# Largest diffusion cluster from a point charge

A charge released below a memory array spreads as it diffuses upward. Released too shallow, it lands on few cells; released too deep, it is diluted below the critical charge. The problems below find the depth that upsets the most cells, and their number.

**Model and conventions**

- The semiconductor fills the half-space $z>0$, with $z$ measured downward. The array is the plane $z=0$.
- A charge of magnitude $Q$ is released at one point at depth $d$. It moves by diffusion alone, with constant diffusivity $D$, without recombination and without any other sink.
- The plane absorbs every carrier that reaches it. Cells of area $A$ tile it without gaps, and each cell keeps all charge that arrives on its tile.
- Every cell is in a state that collected charge can upset. It upsets when its total collected charge reaches $Q_c$.
- $r$ is the distance in the plane from the point directly above the release.

## Problem 1: Where does the charge land?

Find the charge per area $\sigma(r)$ collected over all time.

**Solution.** The charge density $\rho$ obeys $\partial_t\rho=D\nabla^2\rho$ with $\rho=0$ at $z=0$. A negative image source at $z=-d$ satisfies the boundary condition:

$$\rho=\frac{Q\,e^{-r^2/4Dt}}{(4\pi Dt)^{3/2}}\left[e^{-(z-d)^2/4Dt}-e^{-(z+d)^2/4Dt}\right].$$

The current density into the plane is $D\,\partial_z\rho$ at $z=0$:

$$j(r,t)=\frac{Q\,d}{t\,(4\pi Dt)^{3/2}}\,e^{-(r^2+d^2)/4Dt}.$$

To integrate over time, substitute $u=(r^2+d^2)/4Dt$. This leaves

$$\sigma(r)=\frac{Q\,d}{\pi^{3/2}(r^2+d^2)^{3/2}}\int_0^\infty u^{1/2}e^{-u}\,du .$$

The integral equals $\sqrt\pi/2$, so

$$\boxed{\sigma(r)=\frac{Q\,d}{2\pi\,(r^2+d^2)^{3/2}}}$$

The diffusivity has cancelled: it sets when the charge arrives, not where. Integrating $2\pi r\sigma$ from the centre to radius $r$ gives the charge inside a disc,

$$Q_\text{disc}(r)=Q\left(1-\frac{d}{\sqrt{r^2+d^2}}\right),$$

which tends to $Q$ as $r\to\infty$. All the charge is collected.

## Problem 2: How many cells upset at a given depth?

Treat $\sigma$ as uniform across each cell and count cells by area. Find the number $N(d)$.

**Solution.** A cell at distance $r$ collects $\sigma(r)A$. Since $\sigma$ falls with $r$, the upset cells fill a disc whose radius $r_c$ satisfies $\sigma(r_c)A=Q_c$. Define the length $\ell$ by

$$\ell^2=\frac{QA}{2\pi Q_c}.$$

The threshold condition becomes $(r_c^2+d^2)^{3/2}=\ell^2 d$, hence

$$r_c^2=(\ell^2 d)^{2/3}-d^2 .$$

This is positive for $0<d<\ell$. For $d\ge\ell$ the disc has no area. Write $\delta=d/\ell$ and use $\pi\ell^2/A=Q/(2Q_c)$:

$$N=\frac{\pi r_c^2}{A}=\frac{Q}{2Q_c}\left(\delta^{2/3}-\delta^2\right),\qquad 0<\delta\le1 .$$

## Problem 3: Which depth is worst?

Maximise $N$ over $d$, and find how much charge the upset cells collect at the maximum.

**Solution.** Set $s=\delta^{2/3}$. The bracket becomes $s-s^3$, which is strictly concave for $s>0$, so its stationary point is the global maximum. From $1-3s^2=0$ follows $s=1/\sqrt3$, and $\delta=s^{3/2}=3^{-3/4}$. The bracket is then

$$\frac1{\sqrt3}-\frac1{3\sqrt3}=\frac{2}{3\sqrt3}.$$

Therefore

$$\boxed{N_\text{max}=\frac{Q}{3\sqrt3\,Q_c}\quad\text{at}\quad d_*=3^{-3/4}\sqrt{\frac{QA}{2\pi Q_c}}}$$

The cell area sets the worst depth but drops out of the largest number.

The number of upset cells climbs steeply for shallow releases, peaks at $\delta=$ 0.439 and falls to zero at $d=\ell$, beyond which no cell upsets. The plot shows the continuum count as $NQ_c/Q$ against $\delta=d/\ell$, so one curve serves every choice of $Q$, $Q_c$ and $A$.

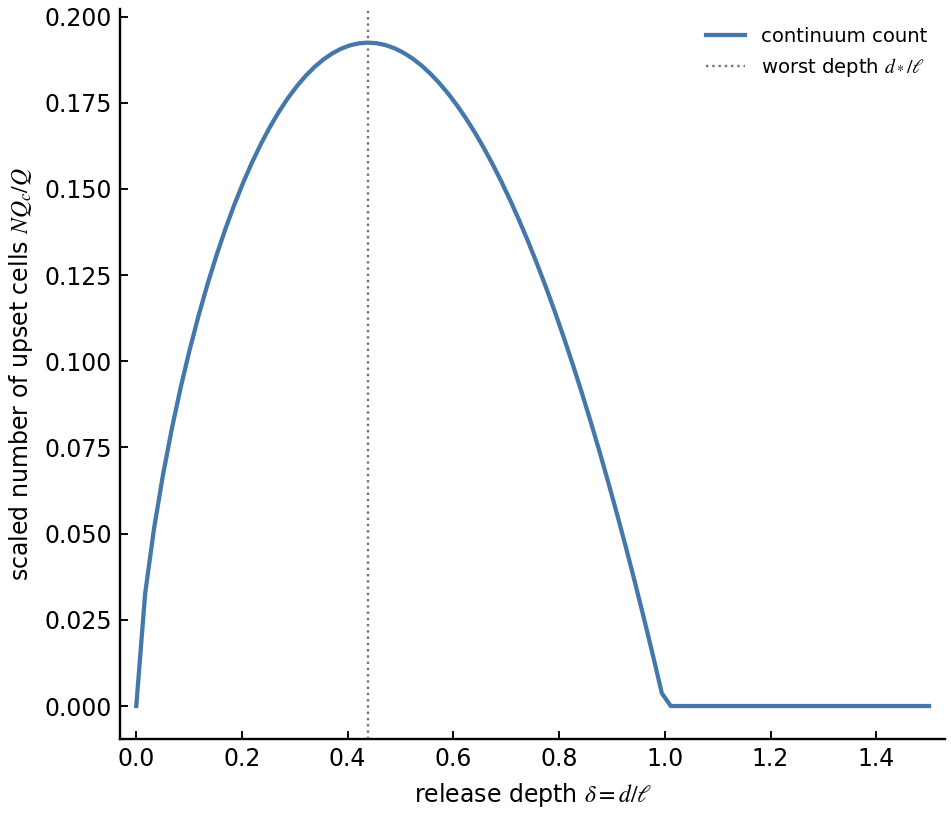

At this depth $r_c^2=2d_*^2$, so the disc collects $Q(1-1/\sqrt3)$. Bringing its cells just to threshold would take $N_\text{max}Q_c=Q/(3\sqrt3)$. The difference is excess charge on the inner cells. The remaining $Q/\sqrt3$ lands on cells that stay below threshold.

## Problem 4: What does the continuum limit mean?

Find the charge on a square cell of side $a=\sqrt A$ without treating $\sigma$ as uniform. Then state the limit in which Problem 2 holds.

**Solution.** Put the origin of $x,y$ directly above the release and define

$$F(x,y)=\arctan\frac{xy}{d\sqrt{x^2+y^2+d^2}} .$$

Differentiation gives $\partial_x\partial_yF=d/(x^2+y^2+d^2)^{3/2}$. A cell spanning $x_1<x<x_2$ and $y_1<y<y_2$ thus collects

$$q=\frac{Q}{2\pi}\left[F(x_2,y_2)-F(x_1,y_2)-F(x_2,y_1)+F(x_1,y_1)\right].$$

Now measure lengths in units of $\ell$. The cell side becomes $\varepsilon=a/\ell=\sqrt{2\pi Q_c/Q}$. Let $Q/Q_c\to\infty$ at fixed $\delta$ with $0<\delta<1$:

1. Since $\varepsilon\to0$ and the density has a bounded gradient, the average over each cell tends to the value at its centre.
2. Cells whose state differs from the central-value rule lie in a strip around the threshold circle, and the strip's area tends to zero.
3. The number $n$ of upset cells then satisfies $n\varepsilon^2\to\pi(\delta^{2/3}-\delta^2)$.

Dividing by $2\pi$ gives $nQ_c/Q\to\tfrac12(\delta^{2/3}-\delta^2)$, which is Problem 2. The maximum $1/(3\sqrt3)$ bounds this limiting ratio. At finite $Q/Q_c$ the whole-number count can lie on either side of $N_\text{max}$, as the next problem shows.

## Problem 5: A magnesium recoil in a DRAM array

A magnesium recoil releases 150 fC in a DRAM array with $Q_c=$ 5 fC. Treat the release as a point and take square cells with an assumed side of 1000 nm. Find the worst depth and the cluster size, then count whole cells at that depth.

**Solution.** The charge ratio is $Q/Q_c=$ 30. The continuum results for this model array are:

| Quantity | Value |
|---|---|
| Largest number $N_\text{max}$ | 5.77 |
| Worst depth $d_*$ | 959 nm |
| Disc radius $r_c=\sqrt2\,d_*$ | 1360 nm |
| Depth $\ell$ at which the disc vanishes | 2190 nm |
| Charge collected by the disc | 63.4 fC |

For the whole-cell count, keep the depth at $d_*$ and use the formula for $q$ from Problem 4. The density is even in $x$ and falls with $|x|$, so the charge on a cell falls as its centre moves outward in $x$. The same holds for $y$. It is therefore enough to check the nearest cells outside each cluster.

| Point directly above the release | Upset cells, with $q/Q_c$ | Largest $q/Q_c$ among the rest | Count |
|---|---|---|---|
| Centre of a cell | 1 at 4.12, 4 at 1.76 | 0.976 | 5 |
| Midpoint of an edge | 2 at 3.25, 4 at 1.50 | 0.858 | 6 |
| Corner of four cells | 4 at 2.62 | 0.767 | 4 |

The continuum value 5.77 lies between these counts. With the release below the midpoint of an edge, 6 cells upset, which is more than $N_\text{max}$. For this recoil, $Q/(3\sqrt3\,Q_c)$ is thus the continuum estimate of the largest cluster, not a strict ceiling on the number of whole cells.